The two ways of imposing a dielectric constant $\epsilon$ on the reference interaction site model (RISM) considered here calibrate the solvent response in the limit $k\to0$. Dilute salt screens through a pole at an imaginary wavenumber $k=i\kappa$, so I derive the shift of the screening length caused by the $k$ dependence of this response.

\paragraph{Premises.}
The solvent is classical and consists of rigid neutral molecules with number density $\rho$, site charges $q_a$ (vector $q$) and dipole $\mu=\sum_a q_az_a$ along the body $z$ axis. In SI units, with $\beta=1/k_BT$, I write $v=\beta/(\epsilon_0k^2)$ and $y=\beta\rho\mu^2/(9\epsilon_0)$. With $h$ and $c$ the total and direct correlation matrices, the equation for $\chi=\rho\omega+\rho^2h$ is
\begin{equation}
\chi=W+Wc\chi,\qquad W=\rho\omega+\rho^2\zeta,\qquad \omega_{ab}=j_0(kr_{ab}),
\end{equation}
where $r_{ab}$ are intramolecular distances and $j_0$, $j_1$ spherical Bessel functions. I take $c_{ab}=-Avq_aq_b$ at all $k$, the transform of $-A\beta q_aq_b/(4\pi\epsilon_0r)$. The scaled-tail scheme has $\zeta=0$. Dielectrically consistent RISM (DRISM) has $A=1$ and $\zeta_{ab}=d_ah_cd_b$, for which I choose
\begin{equation}
d_a=j_0(kx_a)\,j_0(ky_a)\,j_1(kz_a),\qquad h_c(k)=h_c(0)\,e^{-s^2k^2/4}.
\end{equation}
Since $c$ has rank one, $\chi q=Wq/(1+AP)$ with $P=v\,q^TWq$. Linear response then gives the longitudinal dielectric function:
\begin{equation}
1-\frac{1}{\epsilon_L(k)}=v\,q^T\chi q=\frac{P}{1+AP}.
\label{eq:eps}
\end{equation}

\paragraph{Calibration at $k=0$.}
Neutrality implies $\sum_{ab}q_aq_br_{ab}^2=-2\mu^2$, and the Bessel series give
\begin{equation}
q^T\omega q=\frac{\mu^2k^2}{3}\,(1-\alpha_\omega k^2+\dots),\qquad
\alpha_\omega=-\frac{1}{40\mu^2}\sum_{ab}q_aq_br_{ab}^4,
\end{equation}
\begin{equation}
(q^Td)^2=\frac{\mu^2k^2}{9}\,(1-\alpha_dk^2+\dots),\qquad
\alpha_d=\frac1\mu\sum_aq_az_a\left(\frac{x_a^2+y_a^2}{3}+\frac{z_a^2}{5}\right).
\end{equation}
Therefore
\begin{equation}
P=3y\,(1-\alpha_\omega k^2)+y\rho h_c(0)\left[1-\left(\alpha_d+\frac{s^2}{4}\right)k^2\right]+O(k^4).
\label{eq:P}
\end{equation}
The $k^2$ terms do not enter the calibration. Requiring $\epsilon_L(0)=\epsilon$ in Eq.~\eqref{eq:eps} gives, for the scaled tail,
\begin{equation}
A=\frac{1+\epsilon(3y-1)}{3y(\epsilon-1)},
\end{equation}
and, for DRISM,
\begin{equation}
\epsilon=1+3y\left[1+\frac{\rho h_c(0)}{3}\right],\qquad \rho h_c(0)=\frac{\epsilon-1}{y}-3.
\end{equation}

\paragraph{First correction.}
I keep the $k^2$ terms and write $\epsilon_L=\epsilon\,[1-\Lambda k^2+O(k^4)]$. Equation~\eqref{eq:eps} gives $d\epsilon_L/dP=(\epsilon_L-1)^2/P^2$. At $k=0$ this is $(\epsilon-1)^2/(3y)^2$ for the scaled tail and 1 for DRISM, so Eq.~\eqref{eq:P} yields, respectively,
\begin{equation}
\Lambda_A=\frac{(\epsilon-1)^2}{3y\,\epsilon}\,\alpha_\omega,\qquad
\Lambda_\zeta=\frac{3y\,\alpha_\omega+(\epsilon-1-3y)(\alpha_d+s^2/4)}{\epsilon}.
\label{eq:Lam}
\end{equation}
These coefficients rest on the purely Coulombic $c$. To first order, a bounded addition $\delta c$ changes $q^T\chi q$ by $(\chi q)^T\delta c\,(\chi q)$, which is $O(k^4)$ because neutrality makes $Wq=O(k^2)$. Multiplied by $v$, it leaves $\epsilon_L(0)$ unchanged and adds to $\Lambda$.

Now I add point ions of charge $\pm e$, each species at density $n$, holding $\rho$, $A$ and $h_c$ fixed. For ion--ion and ion--solvent pairs I take the unscaled Coulomb form of $c$. Eliminating the solvent block of the RISM equation leaves the ion--ion coupling $v-v^2q^T\chi q=v/\epsilon_L$, with $\chi$ that of the pure solvent. The remaining problem again has rank one, and its solution is
\begin{equation}
h_{ij}(k)=-\frac{\beta q_iq_j}{\epsilon_0\,[k^2\epsilon_L(k)+\epsilon\kappa_D^2]},\qquad
\kappa_D^2=\frac{2n\beta e^2}{\epsilon_0\epsilon}.
\end{equation}
I define the screening length $\lambda=1/\kappa$ by the pole $k=i\kappa$ that approaches $i\kappa_D$ on dilution:
\begin{equation}
\kappa^2\epsilon_L(i\kappa)=\epsilon\kappa_D^2.
\label{eq:pole}
\end{equation}
With constant $\epsilon_L$, both schemes return the Debye length $\lambda_D=1/\kappa_D$. Inserting $\epsilon_L(i\kappa)=\epsilon(1+\Lambda\kappa^2+\dots)$ and iterating once, I obtain
\begin{equation}
\frac{\lambda}{\lambda_D}=1+\frac12\Lambda\kappa_D^2+O(\kappa_D^4).
\label{eq:shift}
\end{equation}
The relative shift is linear in the salt concentration and has the sign of $\Lambda$.

\paragraph{Size for aqueous NaCl.}
I take 0.1 mol/L of salt at 298 K. The solvent is a water-like model with charge $-2q_0$ at $(0,0,-z_0)$ and charges $q_0$ at $(\pm x_0,0,z_0)$, which also fixes the origin used in $d_a$. Its assumed parameters are $q_0=0.4\,e$, $x_0=0.8$~\AA, $z_0=0.3$~\AA, $\rho=33$~nm$^{-3}$, $\epsilon=80$ and $s=1$~\AA; the numbers below belong to this model. Here $\mu=4q_0z_0$ and
\begin{equation}
\alpha_\omega=\frac{(x_0^2+4z_0^2)^2-4x_0^4}{80z_0^2},\qquad
\alpha_d=\frac{x_0^2}{6}+\frac{z_0^2}{5},
\end{equation}
so $\alpha_\omega=-0.0887$~\AA$^2$ and $\alpha_d=0.125$~\AA$^2$. I find $y=5.95$, $A=0.957$, $\rho h_c(0)=10.3$ and $\lambda_D=9.709$~\AA. The table compares Eq.~\eqref{eq:shift} with the numerical root of Eq.~\eqref{eq:pole}, for which I keep the full Bessel functions.

\begin{center}
\begin{tabular}{lcc}
\hline
 & scaled tail & DRISM\\
\hline
$\Lambda$ (\AA$^2$) & $-0.387$ & $0.267$\\
$\lambda/\lambda_D-1$, first order (\%) & $-0.205$ & $0.141$\\
$\lambda/\lambda_D-1$, root (\%) & $-0.206$ & $0.141$\\
$\lambda$, root (\AA) & $9.689$ & $9.723$\\
\hline
\end{tabular}
\end{center}

The first-order term reproduces each shift to within 1 percent of its value. The scaled tail shortens the screening length because $\alpha_\omega$ is negative for this geometry. DRISM lengthens it because the positive $\zeta$ term in Eq.~\eqref{eq:Lam} outweighs the $\alpha_\omega$ term; the chosen width $s$ supplies 72\% of $\Lambda_\zeta$. Both schemes thus recover the Debye length of this model to better than a quarter of a percent, while their screening lengths differ by 0.35\% of $\lambda_D$ at the same imposed $\epsilon$.

The two schemes move the screening length away from $\lambda_D$ in opposite directions, almost linearly in the salt concentration, as the figure shows for the numerical root of Eq.~\eqref{eq:pole} with the same model solvent at $\epsilon=80$ and $T=298$ K. Reducing the DRISM width from $s=1$~\AA{} to $s=0$ removes most of the DRISM shift but leaves it positive.

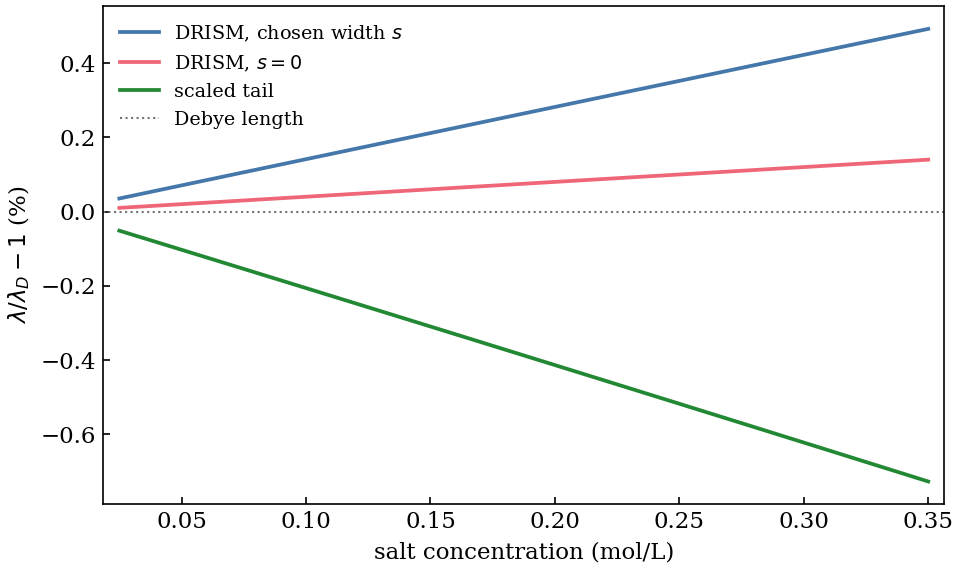

